Question: Where does the 7/9 in the average switching resistance of a saturated transistor come from?

I am replacing the pull-up transistor of an inverter by a resistor. The device is a p-channel transistor in a 65 nm bulk CMOS process with a supply VDD = 1.2 V. In saturation I describe its current by

I = IDSAT (1 + λV).

The resistance is the average of V/I while V goes from VDD to VDD/2, and the result I was given is

Req = (3/4) (VDD/IDSAT) (1 − (7/9) λVDD), to first order in λVDD.

With λ = 0 I get the 3/4. I do not see how the 7/9 arises. I am also unsure what V means here, because the output of a p-channel pull-up rises. Is there a second way to reach the same correction, one that follows the switching in time? And what has to be assumed in each case?

Answer

The 7/9 is the ratio of two averages over the swing, that of V² and that of V, with VDD as the unit of voltage. The first derivation below averages over voltage. The second solves for the waveform and finds the same resistance from the area under it.

Conventions

V is the source-to-drain voltage of the p-channel device, counted positive. Its source sits at VDD, so V = VDD − Vout. While the output rises from 0 to VDD/2, V falls from VDD to VDD/2. I is the magnitude of the drain current, and the gate is held at full drive throughout.

IDSAT is the prefactor in the current law, which is the saturation line extrapolated to V = 0. The current at V = VDD is IDSAT (1 + λVDD). The parameter λ is positive.

"Average" means equal weight for equal steps of voltage:

Req = (2/VDD) ∫ (V/I) dV, with V from VDD/2 to VDD.

The factor 2/VDD is one over the length of the interval. Two dimensionless quantities shorten the algebra:

v = V/VDD, which runs between 1/2 and 1,
ε = λVDD.

O(ε²) stands for terms of second and higher order in ε.

First derivation: average over voltage

Insert the current law and V = v VDD into the definition:

Req = (VDD/IDSAT) · 2 ∫ v/(1 + εv) dv, with v from 1/2 to 1.

The integrand can be split without approximation:

v/(1 + εv) = v − εv² + ε²v³/(1 + εv).

Multiplying both sides by 1 + εv confirms this. The first two terms need two integrals:

2 ∫ v dv = 1² − (1/2)² = 3/4,
2 ∫ v² dv = (2/3) (1³ − (1/2)³) = (2/3)(7/8) = 7/12.

These are the averages of v and of v² over the swing. Hence

Req = (VDD/IDSAT) (3/4 − (7/12) ε + O(ε²)).

Take out the factor 3/4. The coefficient of ε becomes (7/12)/(3/4) = 7/9, so

Req = (3/4) (VDD/IDSAT) (1 − (7/9) λVDD) + second-order terms.

The ratio 7/9 is the mean of v with each voltage weighted by v itself. It is larger than the plain mean 3/4 because this weighting favours the upper part of the swing, where V/I is larger.

The split also bounds what has been dropped. The third term is positive, and its denominator is larger than 1. Its contribution to the average therefore lies between zero and

ε² · 2 ∫ v³ dv = ε² · (1/2)(1 − 1/16) = (15/32) ε².

So the first-order formula lies below the full average, by less than (15/32) ε² VDD/IDSAT.

Second derivation: area under the waveform

Let the transistor charge a constant capacitance C from the output to ground, starting at t = 0 with Vout = 0. All of the drain current goes into C. Since V = VDD − Vout,

C dV/dt = −I, with V(0) = VDD.

Let T be the time at which V reaches VDD/2, and let A be the area under V(t) from 0 to T.

Step 1: connect the area to the resistance. From the circuit equation, dt = −C dV/I. Therefore

A = ∫ V dt = C ∫ (V/I) dV = C (VDD/2) Req,

where the voltage integral runs from VDD/2 to VDD. This gives

Req = A/(C VDD/2).

A linear resistor R in place of the transistor has V/I = R at every voltage, so its area is R C VDD/2. Req is thus the resistor that produces the same area over the same half swing. What remains is to find A from the motion in time.

Step 2: solve for the waveform. Measure time in units of C VDD/IDSAT:

τ = t IDSAT/(C VDD).

The circuit equation becomes

dv/dτ = −(1 + εv), with v(0) = 1.

The quantity 1 + εv obeys d(1 + εv)/dτ = −ε(1 + εv), so it decays exponentially from 1 + ε:

1 + εv = (1 + ε) exp(−ετ).

Expand the exponential to second order, subtract 1 and divide by ε:

v(τ) = 1 − τ − ε(τ − τ²/2) + O(ε²).

The straight line 1 − τ is the ramp of a constant current source. The term in ε is the extra fall caused by the larger current at higher V.

Step 3: find the end of the half swing. Let h be the value of τ at which v = 1/2. For ε = 0 it is 1/2. In the term that already carries ε, this value may be inserted:

1/2 = 1 − h − ε(1/2 − 1/8) + O(ε²),
h = 1/2 − (3/8) ε + O(ε²).

Step 4: compute the area. In the scaled variables let a be the integral of v from τ = 0 to h. First integrate to the fixed time 1/2, continuing the solution of Step 2 past h:

∫ (1 − τ) dτ = 1/2 − 1/8 = 3/8,
−ε ∫ (τ − τ²/2) dτ = −ε(1/8 − 1/48) = −(5/48) ε.

This includes a strip between h and 1/2 that does not belong to the half swing. Its width is (3/8) ε and its height is 1/2, each to leading order, so its area is (3/16) ε = (9/48) ε. Subtract it:

a = 3/8 − (5/48) ε − (9/48) ε + O(ε²) = 3/8 − (7/24) ε + O(ε²).

Step 5: return to physical units. One unit of scaled area is VDD times C VDD/IDSAT, so A = a C VDD²/IDSAT. With Step 1,

Req = A/(C VDD/2) = 2 · a VDD/IDSAT
= (VDD/IDSAT) (3/4 − (7/12) ε + O(ε²))
= (3/4) (VDD/IDSAT) (1 − (7/9) λVDD) + second-order terms.

The capacitance has cancelled. In this route the correction has two sources: the waveform lies lower at each instant, and the half swing ends sooner. They contribute 5 and 9 parts out of 14.

What each route assumes

Both routes share these premises:

– The current law I = IDSAT (1 + λV) holds over the whole range from VDD/2 to VDD. The saturation voltage of the device must therefore lie below VDD/2.
– The gate drive is constant during the half swing, so that IDSAT and λ are constants.
– Terms of order (λVDD)² are dropped.

The first route adds the choice of weight: equal voltage steps count equally. It needs no capacitor and no equation of motion.

The second route adds a circuit:

– The input has completed its step before the output starts to move.
– The n-channel device carries no current, and no current reaches the output through a coupling capacitance.
– C does not depend on voltage.

The last premise enters in Step 1. If C varied with V, the area would be the integral of C(V) V/I over voltage. Each value of V/I would then carry the weight C(V), and the area would no longer represent the equal-weight average.

Numbers for a model device

Take VDD = 1.2 V and the following assumed parameters: IDSAT = 0.3 mA, λ = 0.2 per volt and a saturation voltage of 0.4 V. The saturation voltage is below VDD/2 = 0.60 V, as required. The results belong to this model device.

λVDD = 0.24
VDD/IDSAT = 4 kΩ
Req for λ = 0: 3 kΩ
Req to first order: 2.44 kΩ

For comparison, the average can be written in closed form. Integrating dv/dτ = −(1 + εv) from 0 to h gives 1/2 = h + εa. The exponential solution gives h = (1/ε) ln[(1 + ε)/(1 + ε/2)]. Hence

Req = 2 · a VDD/IDSAT = (VDD/IDSAT) · 2 · (1/2 − h)/ε.

This yields 2.53 kΩ. The first-order value is 3.6 % lower. The difference of 0.090 kΩ respects the bound from the first derivation, which is 0.11 kΩ here.

The plot below shows the full average and the first-order formula against λ, with VDD = 1.2 V and IDSAT = 0.3 mA held fixed. The two agree at small λ, where the 7/9 sets the common slope. As λ grows, the full average bends away above the straight line, and the vertical line marks the λ of the model device.

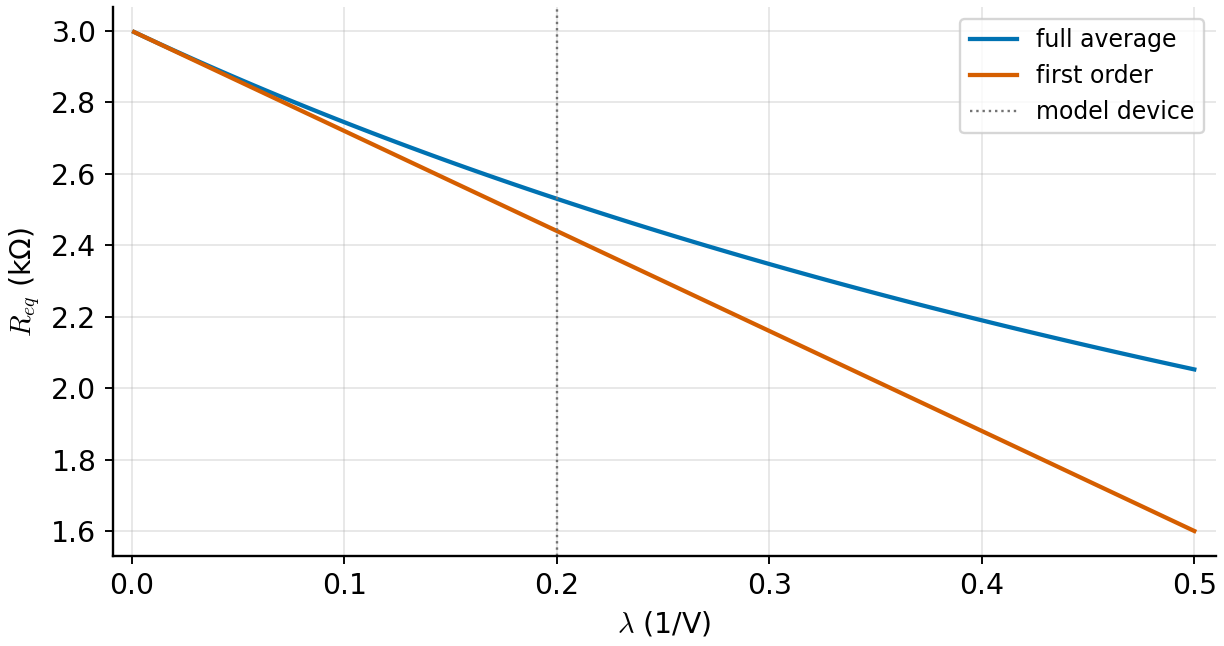

Three substitutions that change the coefficient

1. Current at full supply. Suppose the known current is Ion, taken at V = VDD. Then IDSAT = Ion/(1 + ε), and

Req = (3/4) (VDD/Ion) (1 + ε)(1 − (7/9) ε) = (3/4) (VDD/Ion) (1 + (2/9) λVDD)

to first order. The correction changes sign because Ion is the largest current of the swing. For the model device Ion = 0.372 mA, and this form gives 2.55 kΩ.

2. Average over time. If equal intervals of time count equally, the weight of a voltage step is proportional to 1/I. The average becomes

(VDD/IDSAT) · [∫ v/(1 + εv)² dv] / [∫ 1/(1 + εv) dv].

To first order the numerator is 3/8 − (7/12) ε and the denominator is 1/2 − (3/8) ε. Their ratio is (3/4)(1 − (14/9) ε + (3/4) ε) = (3/4)(1 − (29/36) ε). The coefficient 7/9 = 28/36 thus belongs to the voltage average.

3. Equal delay. A resistor Req takes the time Req C ln 2 to bring V from VDD to VDD/2. The transistor takes h C VDD/IDSAT. To first order the ratio of the two times is

ln 2 · (3/4)(1 − (7/9) ε) / [(1/2)(1 − (3/4) ε)] = (3/2) ln 2 · (1 − ε/36).

The prefactor (3/2) ln 2 is 1.04. With the closed forms for Req and h, the ratio for the model device is 1.03. Equal area and equal delay are therefore different conditions. A resistor that matches the delay must satisfy R C ln 2 = h C VDD/IDSAT, which gives

R = (VDD/(2 IDSAT ln 2)) (1 − (3/4) λVDD)

to first order. For the model device, using the closed form for h, this resistor is 2.45 kΩ.